# Appendix A. Schottky emission from a gate electrode with a finite screening length

The Schottky law for the current that a gate electrode emits into an oxide treats the electrode as a perfect conductor, whose screening charge is a sheet of zero thickness. This appendix replaces the sheet by a Thomas–Fermi layer. The barrier then acquires an additional lowering that is linear in the field and proportional to the difference between the static permittivity of the oxide and its permittivity at the carrier transit frequency.

## A.1 Conventions and premises

The electrode fills the half-space $x<0$ and the oxide the half-space $x>0$. Units are SI, $q>0$ is the elementary charge, and all permittivities are absolute. Electron energies are measured from the Fermi level of the electrode, and the electrostatic potential $\psi$ is zero deep inside the electrode. The barrier $\phi$ is an energy: the height of the oxide conduction-band edge at zero field, with the image energy left out. The applied field in the oxide has magnitude $F$ and pulls electrons away from the electrode. Current densities are magnitudes and are compared at equal $F$.

Four premises are kept throughout.

1. The interface is planar and holds no charge that changes with the field. The oxide is a homogeneous linear dielectric without space charge.
2. The oxide responds to the applied field with its static permittivity $\varepsilon_s$. It responds to the field of the emitted electron with its permittivity $\varepsilon$ at the transit frequency, taken as a real constant. The two fields superpose.
3. The band offset at $x=0$ is independent of the field, so the band edges on both sides follow the local value of $-q\psi$.
4. Electrons cross the barrier classically, in a parabolic band of mass $m$. At the barrier top, of energy $U_b\gg k_BT$, the outward-moving states are occupied according to the Fermi distribution of the electrode and the inward-moving states are empty.

The assumption under examination is a fifth one: no field penetrates the electrode.

## A.2 Where the perfect conductor enters

By premise 4 the occupation at the barrier top is a Boltzmann factor. Summing the outward flux over momenta $\mathbf p$ and both spins gives

$$
J=\frac{2q}{h^3}\int_{p_x>0}\frac{p_x}{m}\exp\left(-\frac{U_b+p^2/2m}{k_BT}\right)d^3p=A^*T^2e^{-U_b/k_BT},\qquad A^*=\frac{4\pi qmk_B^2}{h^3}. \tag{A1}
$$

The energy $U_b$ is the maximum of the potential energy of an electron in the oxide,

$$
U(x)=\phi-q\psi_0-qFx+U_{\rm im}(x), \tag{A2}
$$

where $\psi_0$ is the potential that the applied field produces at the interface and $U_{\rm im}$ is the energy of the electron in the field of the charge it induces.

The perfect conductor enters Eq. (A2) twice. First, its surface has the potential of its interior, so $\psi_0=0$. Second, it answers the electron with a mirror charge at $-x$, so $U_{\rm im}=-q^2/(16\pi\varepsilon x)$. With these two statements $dU/dx$ vanishes at

$$
x_0=\sqrt{\frac{q}{16\pi\varepsilon F}}. \tag{A3}
$$

At that point the field term and the image term each equal $-qFx_0$, and Eq. (A1) becomes the Schottky law,

$$
J_0=A^*T^2\exp\left(-\frac{\phi-\beta_S\sqrt F}{k_BT}\right),\qquad \beta_S=\sqrt{\frac{q^3}{4\pi\varepsilon}},\qquad \beta_S\sqrt F=2qFx_0. \tag{A4}
$$

Equation (A1) does not use the fifth assumption. Dropping it therefore leaves the prefactor unchanged and requires new expressions for $\psi_0$ and $U_{\rm im}$.

## A.3 An electrode that screens over a finite length

Let the electrode be a degenerate electron gas with a constant density of states $D$ per unit energy and volume, in a background of permittivity $\varepsilon_e$. The gas is taken to follow the local potential without delay, so that the same response applies to the applied field and to the field of the electron. We also take $\varepsilon_e>\varepsilon$.

A potential $\psi$ shifts the bands by $-q\psi$ and adds $qD\psi$ electrons per unit volume, which is a charge density $-q^2D\psi$. Poisson's equation in the electrode becomes the Thomas–Fermi equation

$$
\nabla^2\psi=\frac{\psi}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon_e}{q^2D}}. \tag{A5}
$$

The screening charge now occupies a volume, so both $\psi$ and the normal component of the displacement are continuous at $x=0$. The perfect conductor is the limit $\lambda\to0$.

### The applied field

The potential of the applied field is $\psi_0e^{x/\lambda}$ in the electrode and $\psi_0+Fx$ in the oxide. Continuity of the displacement requires $\varepsilon_e\psi_0/\lambda=\varepsilon_sF$, and hence

$$
\psi_0=F\delta_s,\qquad \delta_s=\frac{\varepsilon_s}{\varepsilon_e}\lambda. \tag{A6}
$$

The electrode holds the charge $-\varepsilon_sF$ per unit area by bending its bands downward by $qF\delta_s$ at the interface. By premise 3 the oxide band edge moves down by the same amount relative to the Fermi level. The oxide potential $F(x+\delta_s)$ is that of a perfect conductor whose surface lies at $x=-\delta_s$.

### The field of the electron

Place a point charge $Q$ in the oxide at a distance $x'$ from the interface, and Fourier transform its potential along the interface, with wave number $k$. The transformed potential in the oxide is a direct term plus a reflected term,

$$
\psi_k(x)=\frac{Q}{2\varepsilon k}\left[e^{-k|x-x'|}-r(k)\,e^{-k(x+x')}\right]. \tag{A7}
$$

In the electrode Eq. (A5) gives $\psi_k\propto e^{\kappa x}$ with $\kappa=\sqrt{k^2+\lambda^{-2}}$. The ratio of the two continuity conditions is $\varepsilon k(1+r)/(1-r)=\varepsilon_e\kappa$, whose solution is

$$
r(k)=\frac{\sqrt{1+k^2\lambda^2}-k\delta}{\sqrt{1+k^2\lambda^2}+k\delta},\qquad \delta=\frac{\varepsilon}{\varepsilon_e}\lambda. \tag{A8}
$$

Because the response is linear, the image energy is $Q/2$ times the reflected potential at the position of the charge. Inverting the transform with the measure $k\,dk/2\pi$ and setting $Q=-q$ gives

$$
U_{\rm im}(x)=-\frac{q^2}{8\pi\varepsilon}\int_0^\infty r(k)\,e^{-2kx}\,dk. \tag{A9}
$$

For $r=1$ this is the mirror-charge energy of Section A.2.

The premise $\varepsilon_e>\varepsilon$ means $\delta<\lambda$, so that $0<r<1$ for every $k>0$. The inequality $r<1$ makes the image attraction weaker than that of a perfect conductor. The inequality $r>0$ makes the second derivative of Eq. (A9) negative, so $U(x)$ is strictly concave. At large $k$ the coefficient $r$ tends to the positive value $(\lambda-\delta)/(\lambda+\delta)$, which sends $U$ to $-\infty$ as $x\to0$, and the field term does the same as $x\to\infty$. The barrier therefore has a single maximum.

## A.4 The first correction

The factor $e^{-2kx}$ confines the integral (A9) to wave numbers of order $1/x$. Near the barrier top the expansion parameter is thus $\lambda/x_0$, which we take to be small; $\delta/x_0$ is smaller still.

With $y=k\delta/\sqrt{1+k^2\lambda^2}$, Eq. (A8) reads $r=(1-y)/(1+y)=\exp(-2\,\mathrm{artanh}\,y)$. The series $\mathrm{artanh}\,y=k\delta+(\delta^3/3-\delta\lambda^2/2)k^3+O(k^5)$ then gives

$$
r(k)=e^{-2k\delta}\left[1+bk^3+O(k^5)\right],\qquad b=\delta\lambda^2-\tfrac23\delta^3. \tag{A10}
$$

Term-by-term integration, which Watson's lemma justifies as an asymptotic expansion, yields

$$
U_{\rm im}(x)=-\frac{q^2}{16\pi\varepsilon}\left[\frac1\xi+\frac{3b}{4\xi^4}+\dots\right],\qquad \xi=x+\delta. \tag{A11}
$$

Through second order in $\lambda$, the image energy is that of a perfect conductor whose surface lies at $x=-\delta$. The applied field and the electron thus see two different effective surfaces, separated by

$$
\Lambda=\delta_s-\delta=\frac{\varepsilon_s-\varepsilon}{\varepsilon_e}\,\lambda. \tag{A12}
$$

Inserting Eqs. (A6) and (A11) into Eq. (A2), and using $q^2/(16\pi\varepsilon)=qFx_0^2$, gives

$$
U=\phi-q\Lambda F-qF\left[\xi+\frac{x_0^2}{\xi}+\frac{3bx_0^2}{4\xi^4}+\dots\right]. \tag{A13}
$$

Without the term in $b$, the bracket has its minimum $2x_0$ at $\xi=x_0$, so the barrier top moves to $x=x_0-\delta$. The bracket is stationary there, and the term in $b$ contributes to first order through its value at that point:

$$
U_b=\phi-\beta_S\sqrt F-q\Lambda F-\frac{3qFb}{4x_0^2}+\dots \tag{A14}
$$

The term $q\Lambda F$ is of first order in $\lambda$, the second order is absent, and the term in $b$ is of third order. Keeping the first order, we obtain

$$
J=A^*T^2\exp\left(-\frac{\phi-\beta_S\sqrt F-q\Lambda F}{k_BT}\right),\qquad \frac{J}{J_0}=\exp\left(\frac{q\Lambda F}{k_BT}\right). \tag{A15}
$$

This result holds under premises 1 to 4, for the electrode of Section A.3, when $\lambda\ll x_0$ and the term in $b$ is small compared with $k_BT$. It places no condition on $\delta_s/x_0$, because Eq. (A6) was not expanded.

The correction is the difference of two opposing effects. Penetration of the applied field lowers the barrier by $qF\delta_s$, and the weakened image attraction raises it by $qF\delta$. For $\varepsilon_s=\varepsilon$ they cancel, since the two effective surfaces coincide and the barrier is translated without a change of height. For $\varepsilon_s>\varepsilon$ the lowering prevails and the current exceeds $J_0$.

The electrode enters $\Lambda$ through a single combination, its screening capacitance per unit area $C_e=\varepsilon_e/\lambda$, in terms of which $\Lambda=(\varepsilon_s-\varepsilon)/C_e$. Relative to the Schottky lowering the correction is $q\Lambda F/(\beta_S\sqrt F)=\Lambda/(2x_0)$, which grows as $\sqrt F$. Its effect on the current is set by the comparison with $k_BT$: the Schottky law is recovered for $F\ll F_1$, where

$$
F_1=\frac{k_BT}{q\Lambda}. \tag{A16}
$$

## A.5 Size for a model of TiN on HfO₂

Consider a model stack that stands for TiN on HfO₂, at a temperature of 400 K and an oxide field of 1 MV/cm. Its four material parameters are assumed, and all results below belong to this model. For the oxide we assume $\varepsilon_s/\varepsilon_0=$ 20 and $\varepsilon/\varepsilon_0=$ 4, where $\varepsilon_0$ is the vacuum permittivity. For the electrode we assume $\varepsilon_e/\varepsilon_0=$ 5 and $\lambda=$ 0.1 nm, which correspond to a density of states of 27.6 eV⁻¹ nm⁻³ and a screening capacitance of 0.443 F/m².

With a perfect conductor the barrier top lies at $x_0=$ 0.949 nm and the Schottky lowering is 190 meV. The expansion parameter $\lambda/x_0$ is 0.105. The two effective surfaces lie at depths $\delta_s=$ 0.400 nm and $\delta=$ 0.0800 nm, so that $\Lambda=$ 0.320 nm.

Field penetration lowers the barrier by 40 meV, and the weakened image attraction returns 8 meV. The net first correction is a lowering of **32 meV**, or 16.9 % of the Schottky lowering. Since $k_BT$ is 34.5 meV, Eq. (A15) multiplies the current by **2.53**. This factor contains neither $\phi$ nor $m$. The field $F_1$ is 1.08 MV/cm, so the operating point does not satisfy $F\ll F_1$.

The third-order term of Eq. (A14) lowers the barrier by a further 0.038 meV, less than one percent of the first correction. Maximising Eq. (A2) numerically, with Eq. (A6) and the unexpanded integral (A9), gives a lowering that exceeds the first-order result by 0.037 meV. The table compares the two routes at four fields and the same temperature.

| $F$ (MV/cm) | $x_0$ (nm) | $\beta_S\sqrt F$ (meV) | $q\Lambda F$ (meV) | $J/J_0$, Eq. (A15) | $J/J_0$, unexpanded |
|---|---|---|---|---|---|
| 0.25 | 1.90 | 94.9 | 8 | 1.261 | 1.261 |
| 0.5 | 1.34 | 134 | 16 | 1.591 | 1.591 |
| 1 | 0.949 | 190 | 32 | 2.530 | 2.533 |
| 2 | 0.671 | 268 | 64 | 6.403 | 6.430 |

The last two columns agree to better than one percent in every row.

At fixed permittivities $\ln(J/J_0)$ is proportional to $\lambda$. Halving the assumed screening length reduces the factor at 1 MV/cm to 1.59, and doubling it raises the factor to 6.40. With the original electrode and a second model oxide, of assumed relative permittivities 4 (static) and 2 (transit), the factor is 1.12. The larger correction in the high-permittivity model follows from its larger difference $\varepsilon_s-\varepsilon$.

## A.6 Effect on the parameters read from the Schottky law

Equation (A4) makes $\ln J$ a straight line in $\sqrt F$, whereas Eq. (A15) bends it upward for $\Lambda>0$. The local slope defines an apparent Schottky coefficient,

$$
\beta_{\rm app}=k_BT\,\frac{d\ln J}{d\sqrt F}=\beta_S+2q\Lambda\sqrt F=\beta_S\left(1+\frac{\Lambda}{x_0}\right). \tag{A17}
$$

Converting this slope into a permittivity with Eq. (A4), and extrapolating the tangent to zero field with $A^*$ known, gives the apparent parameters

$$
\varepsilon_{\rm app}=\frac{\varepsilon}{(1+\Lambda/x_0)^2},\qquad \phi_{\rm app}=\phi+q\Lambda F. \tag{A18}
$$

In the model at 1 MV/cm the slope is 1.34 times the Schottky value. The apparent relative permittivity is 2.24 in place of the assumed 4, and the extrapolated barrier is too high by 32 meV.

The logarithm of the current, in units of its zero-field value $J_s=A^*T^2e^{-\phi/k_BT}$, is plotted against $\sqrt F$ for the model at 400 K with $\Lambda=$ 0.320 nm. The perfect conductor gives a straight line, from which Eq. (A15) bends upward. The tangent at 1 MV/cm is steeper than that line and reaches zero field at $\ln(J/J_s)=-q\Lambda F/k_BT=$ −0.93, so a straight-line fit there yields too small a permittivity and too high a barrier.

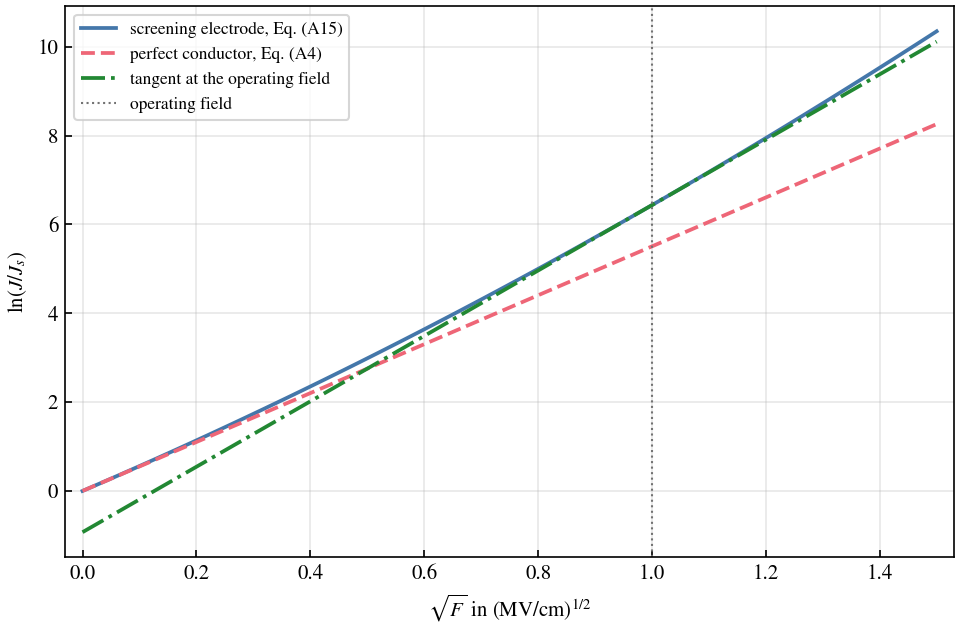

If $\phi$, $\lambda$ and the permittivities are independent of temperature, the activation energy of $J/T^2$ at fixed field is $U_b$. Adding the Schottky lowering $\beta_S\sqrt F$, evaluated with the true $\varepsilon$, to that energy returns $\phi-q\Lambda F$, which is too low by the same amount. The barriers obtained from the field dependence and from the temperature dependence therefore differ by $2q\Lambda F$, which is 64 meV in the model.